**Degenerate two-photon selection rule and the Bose symmetry of photons**

**Statement**

An atom goes from a level g with J = 0 to a level f with J = 1 and equal parity by absorbing two photons, each by an electric-dipole (E1) step. Let the photons have energies ħω₁ and ħω₂ and real unit polarisation vectors e₁ and e₂. For a photon pair that is symmetric (+) or antisymmetric (−) under exchange, the amplitude is

M± = −i (e₁ × e₂) Σₙ gₙ [1/(Eₙ − ħω₁) ∓ 1/(Eₙ − ħω₂)].

At ω₁ = ω₂ the symmetric amplitude vanishes, while the antisymmetric one keeps the sum of two equal terms. A nuclear spin I coupled to the intermediate level lifts the rule. The hyperfine signal is four times stronger for parallel than for crossed polarisations, which allows it to be subtracted.

**Conventions and premises**

- Energies are counted from g, and Eₙ is the energy of an intermediate level n. Resonance requires ħω₁ + ħω₂ = E_f, and no denominator vanishes.
- The two photons occupy two orthogonal modes, 1 and 2, one photon in each. The modes counter-propagate along z, so e₁ and e₂ lie in the xy plane.
- Field amplitudes and the overall sign of second-order perturbation theory are left out of M.
- The strength W is |M|² summed over final substates and averaged over initial nuclear substates. Strengths are compared at fixed field amplitudes and line shape.
- J = 1 states are written in the Cartesian basis k = x, y, z, where (Jᵢ)ₖₘ = −i εᵢₖₘ. The operators I and J are dimensionless.

**Problem 1. Exchange symmetry and the two absorption orders**

Let A(p,q) be the amplitude for absorbing the photon of mode p first and that of mode q second. Show that M± = A(1,2) ± A(2,1).

*Solution.* The pair state, written in two particle slots, is

Ψ± = [φ₁(first) φ₂(second) ± φ₂(first) φ₁(second)]/√2.

Removing one quantum from an N-particle state of definite exchange symmetry contracts one slot and gives a factor √N. Removing both quanta gives √2 · √1 = √2. The same absorption rule is postulated for antisymmetric pairs. Since A is linear in each slot,

M± = √2 · [A(1,2) ± A(2,1)]/√2 = A(1,2) ± A(2,1).

**Problem 2. The vector structure**

Derive the amplitude M± given in the statement.

*Solution.* An E1 step from J = 0 leads to J = 1 with opposite parity, so every intermediate level has J = 1. Rotational invariance fixes the dipole matrix elements up to constants, because the isotropic tensors of rank two and three are multiples of δ and ε:

⟨n m|dⱼ|g⟩ = uₙ δₘⱼ,  ⟨f k|dᵢ|n m⟩ = vₙ (Jᵢ)ₖₘ.

Set gₙ = uₙvₙ. For photon 1 absorbed first, the sum over m contains

Σ e₂ᵢ (Jᵢ)ₖₘ e₁ₘ = −i Σ εₖₘᵢ e₁ₘ e₂ᵢ = −i (e₁ × e₂)ₖ.

Hence

A(1,2) = −i (e₁ × e₂) Σₙ gₙ/(Eₙ − ħω₁).

Exchanging the photons reverses the cross product:

A(2,1) = +i (e₁ × e₂) Σₙ gₙ/(Eₙ − ħω₂).

Problem 1 then gives M±.

**Problem 3. The degenerate zero and its calibration**

Take a single intermediate level with constant g. Define Δ = Eₙ − E_f/2 and δ = ħω₁ − ħω₂, with |δ| < 2|Δ|. For crossed polarisations, find the ratio κ of the symmetric strength at splitting δ to the antisymmetric strength at δ = 0.

*Solution.* The denominators are Δ − δ/2 and Δ + δ/2. The two brackets become

symmetric: 1/(Δ − δ/2) − 1/(Δ + δ/2) = δ/(Δ² − δ²/4),

antisymmetric: 1/(Δ − δ/2) + 1/(Δ + δ/2) = 2Δ/(Δ² − δ²/4).

At δ = 0 the first is zero and the second is 2/Δ. With |e₁ × e₂| = 1,

W₊(δ) = |g|² δ²/(Δ² − δ²/4)²,  W₋(0) = 4|g|²/Δ²,

κ = W₊(δ)/W₋(0) = Δ²δ²/[4(Δ² − δ²/4)²].

A symmetric signal at δ ≠ 0 therefore calibrates the strength that antisymmetric pairs would have at δ = 0.

δ is varied in the plot at an assumed detuning Δ = 100 meV, for crossed polarisations and constant g, with both strengths divided by W₋(0). The symmetric strength falls to zero at δ = 0, whereas the antisymmetric strength has a nonzero minimum there.

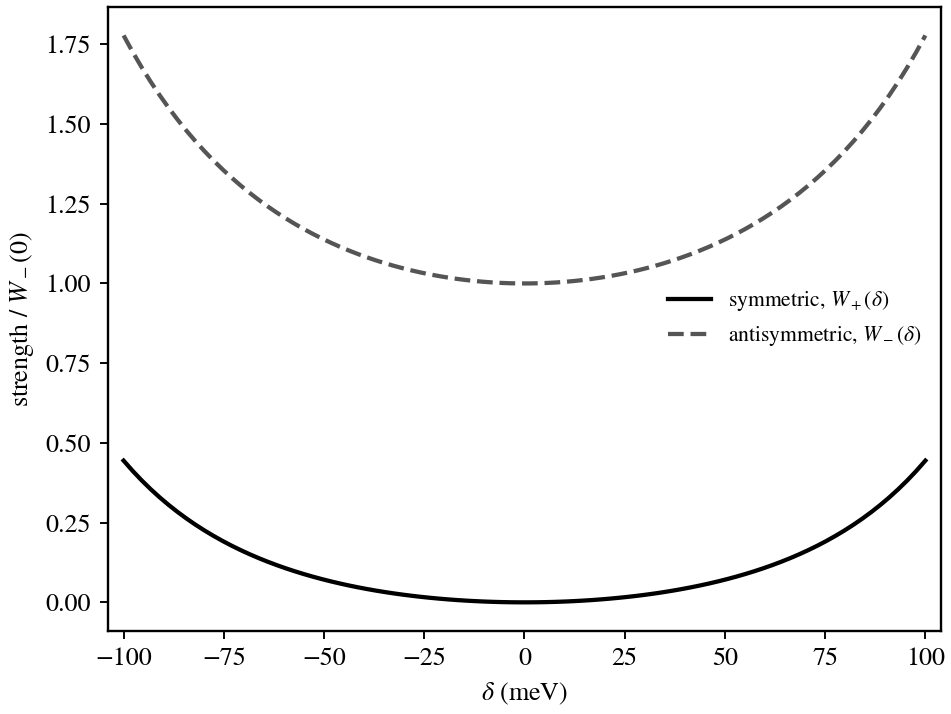

**Problem 4. Hyperfine mixing of the intermediate level**

Add the coupling A I·J within the intermediate level, where A is now an energy. Levels g and f carry no hyperfine coupling in this model. Find the symmetric amplitude at δ = 0 to first order in A/Δ.

*Solution.* The coupling mixes the substates m of the intermediate level while acting on the nuclear state. The factor 1/Δ is replaced by the operator

(Δ + A I·J)⁻¹ = 1/Δ − A I·J/Δ² + …

The term 1/Δ cancels between the two absorption orders, by Problem 3. The next term needs the product

Σₘ (Jᵢ)ₖₘ (Jₗ)ₘⱼ = δᵢₗ δₖⱼ − δₖₗ δᵢⱼ.

Contract it with Iₗ and with the symmetric polarisation tensor e₂ᵢe₁ⱼ + e₁ᵢe₂ⱼ. The result is an operator on the nuclear spin:

M₊ = −(gA/Δ²) V,

V = e₁ (e₂·I) + e₂ (e₁·I) − 2 (e₁·e₂) I.

For I = 0 this vanishes and the rule is restored.

**Problem 5. Crossed against parallel polarisations**

Find the hyperfine strengths for e₁ ⊥ e₂ and e₁ ∥ e₂ with unpolarised nuclei, and compare the first with W₋(0).

*Solution.* For unpolarised nuclei each of Iₓ², I_y² and I_z² has the mean I(I+1)/3.

- Crossed, e₁ = x and e₂ = y: V = (I_y, Iₓ, 0), so the mean of V†·V is 2I(I+1)/3.
- Parallel, e₁ = e₂ = x: V = (0, −2I_y, −2I_z), so the mean is 8I(I+1)/3.

The parallel strength is four times the crossed one. Relative to fully antisymmetric pairs, the crossed hyperfine strength is

r = (|g|²A²/Δ⁴) · [2I(I+1)/3] / (4|g|²/Δ²) = I(I+1) A²/(6Δ²).

For parallel polarisations and equal frequencies A(1,2) = A(2,1), so antisymmetric pairs contribute zero there, with or without hyperfine coupling.

**Problem 6. Odd isotopes ¹³⁵Ba and ¹³⁷Ba**

(a) Show that nuclear spin permits a hyperfine signal in both isotopes.

(b) Treat a model atom of this kind with assumed nuclear spin I = 1.5, assumed coupling A = 0.002 meV and assumed detuning Δ = 100 meV. Find r.

(c) An exercise reading uses δ = 10 meV for calibration with crossed polarisations. In units of the calibration signal, the degenerate signals are ρ_c = 1.2 × 10⁻⁷ (crossed) and ρ_p = 4 × 10⁻⁷ (parallel). Their independent standard deviations are σ_c = 3 × 10⁻⁸ and σ_p = 4 × 10⁻⁸. Find the antisymmetric fraction ν of the photon pairs and an upper limit, defined as ν plus two standard deviations.

*Solution.* (a) Each nucleus contains an odd number of spin-1/2 nucleons. Orbital angular momentum is an integer, so the total nuclear spin is half-integer and cannot be zero. Thus I(I+1) > 0, and the crossed signal of Problem 5 is nonzero whenever gA ≠ 0.

(b) The formula of Problem 5 gives r = 2.50 × 10⁻¹⁰. In this model, hyperfine mixing imitates an antisymmetric fraction of that size if the crossed signal is read without correction.

(c) Let the pairs form an incoherent mixture with weights 1 − ν and ν. Denote the crossed hyperfine strength by W_h. To leading order in A/Δ the degenerate strengths are

crossed: (1 − ν) W_h + ν W₋(0),

parallel: 4(1 − ν) W_h.

Subtracting a quarter of the second from the first removes W_h. Division by the calibration strength W₊(δ) gives, to first order in ν,

ν = κ (ρ_c − ρ_p/4).

The coupling A and the spin I have dropped out. Here κ = 0.00251, and the results are:

| Quantity | Value |
|---|---|
| κρ_c, hyperfine signal not subtracted | 3.02 × 10⁻¹⁰ |
| ν = κ(ρ_c − ρ_p/4) | 5.03 × 10⁻¹¹ |
| standard deviation κ√(σ_c² + σ_p²/16) | 7.95 × 10⁻¹¹ |
| upper limit on ν | 2.09 × 10⁻¹⁰ |

The value of ν lies within one standard deviation of zero, so the exercise reading is compatible with Bose symmetry. The upper limit lies below the uncorrected value κρ_c. These numbers belong to the model atom and the exercise reading.